# Eight lines to find a bond displacement

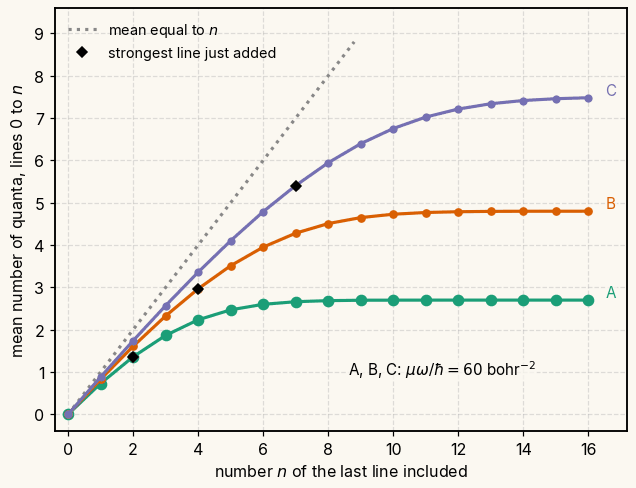

The proposal is to record vibrational lines 0 to 7 of a cold molecule's absorption band and extract $d$, the distance between the minima of its two electronic potential curves. The figure, calculated for harmonic curves of equal frequency, shows why eight lines should be enough even if the band continues beyond them.

## Why stop at line 7

Each curve levels off at the mean number of quanta in the full band, $S$. In this model $S=\mu\omega d^2/2\hbar$, where $\mu$ is the reduced mass and $\omega$ the vibrational frequency. With the printed value of $\mu\omega/\hbar$, this gives $d=\sqrt{S/30}$ in bohr. The level at which B ends gives $d=0.40$ bohr. C is still creeping upwards at the right edge, towards 7.5, which gives 0.50 bohr.

In principle two lines would do, because line 1 is $S$ times as strong as line 0: 4.8 times for B, 7.5 times for C. But line 0 holds only $e^{-S}$ of the band, 0.8% for B and 0.06% for C, so a little background there would spoil the ratio. By $n=7$ much stronger lines have joined in, and the points for B and C are about 1.1 quanta apart. That gap corresponds to 0.10 bohr, so an error of 0.1 in the mean costs only about 0.01 bohr. For a molecule expected in this range, line 7 is a good place to stop.

The plateau need not be reached. The model's line strengths obey $kP_k=SP_{k-1}$. Summing this up to line $n$ gives

$$S=\frac{m_n}{1-f_n},$$

where $m_n$ is the height plotted here and $f_n$ is the last line's share of the strength recorded so far. At C's black diamond, $m_7\approx5.4$, so line 7 should hold $1-5.4/7.5\approx0.28$ of the recorded strength. A spectrum cut off at its strongest line can still yield the full $S$.

## Measurement and decision

1. Cool the sample until nearly all molecules start in the lowest vibrational level. Integrate lines 0 to 7 and divide each by its photon energy to obtain relative $P_n$.
2. Take $\omega$ from the line spacing and $\mu$ from the atomic masses. The factor 30 applies only to the molecules drawn.
3. Calculate $m_n/(1-f_n)$ for every $n$ from 1 to 7.
4. If the seven results agree within their errors, use the one at $n=7$ to obtain $|d|$. The sign stays open, because a lengthened and a shortened bond give the same harmonic curve.
5. If they drift steadily with $n$, don't quote a displacement yet. Unequal frequencies, anharmonicity or a transition moment that varies with bond length could each be responsible. The next step would then be to calculate the overlaps with each of these changes in turn and compare them with the measured strengths line by line.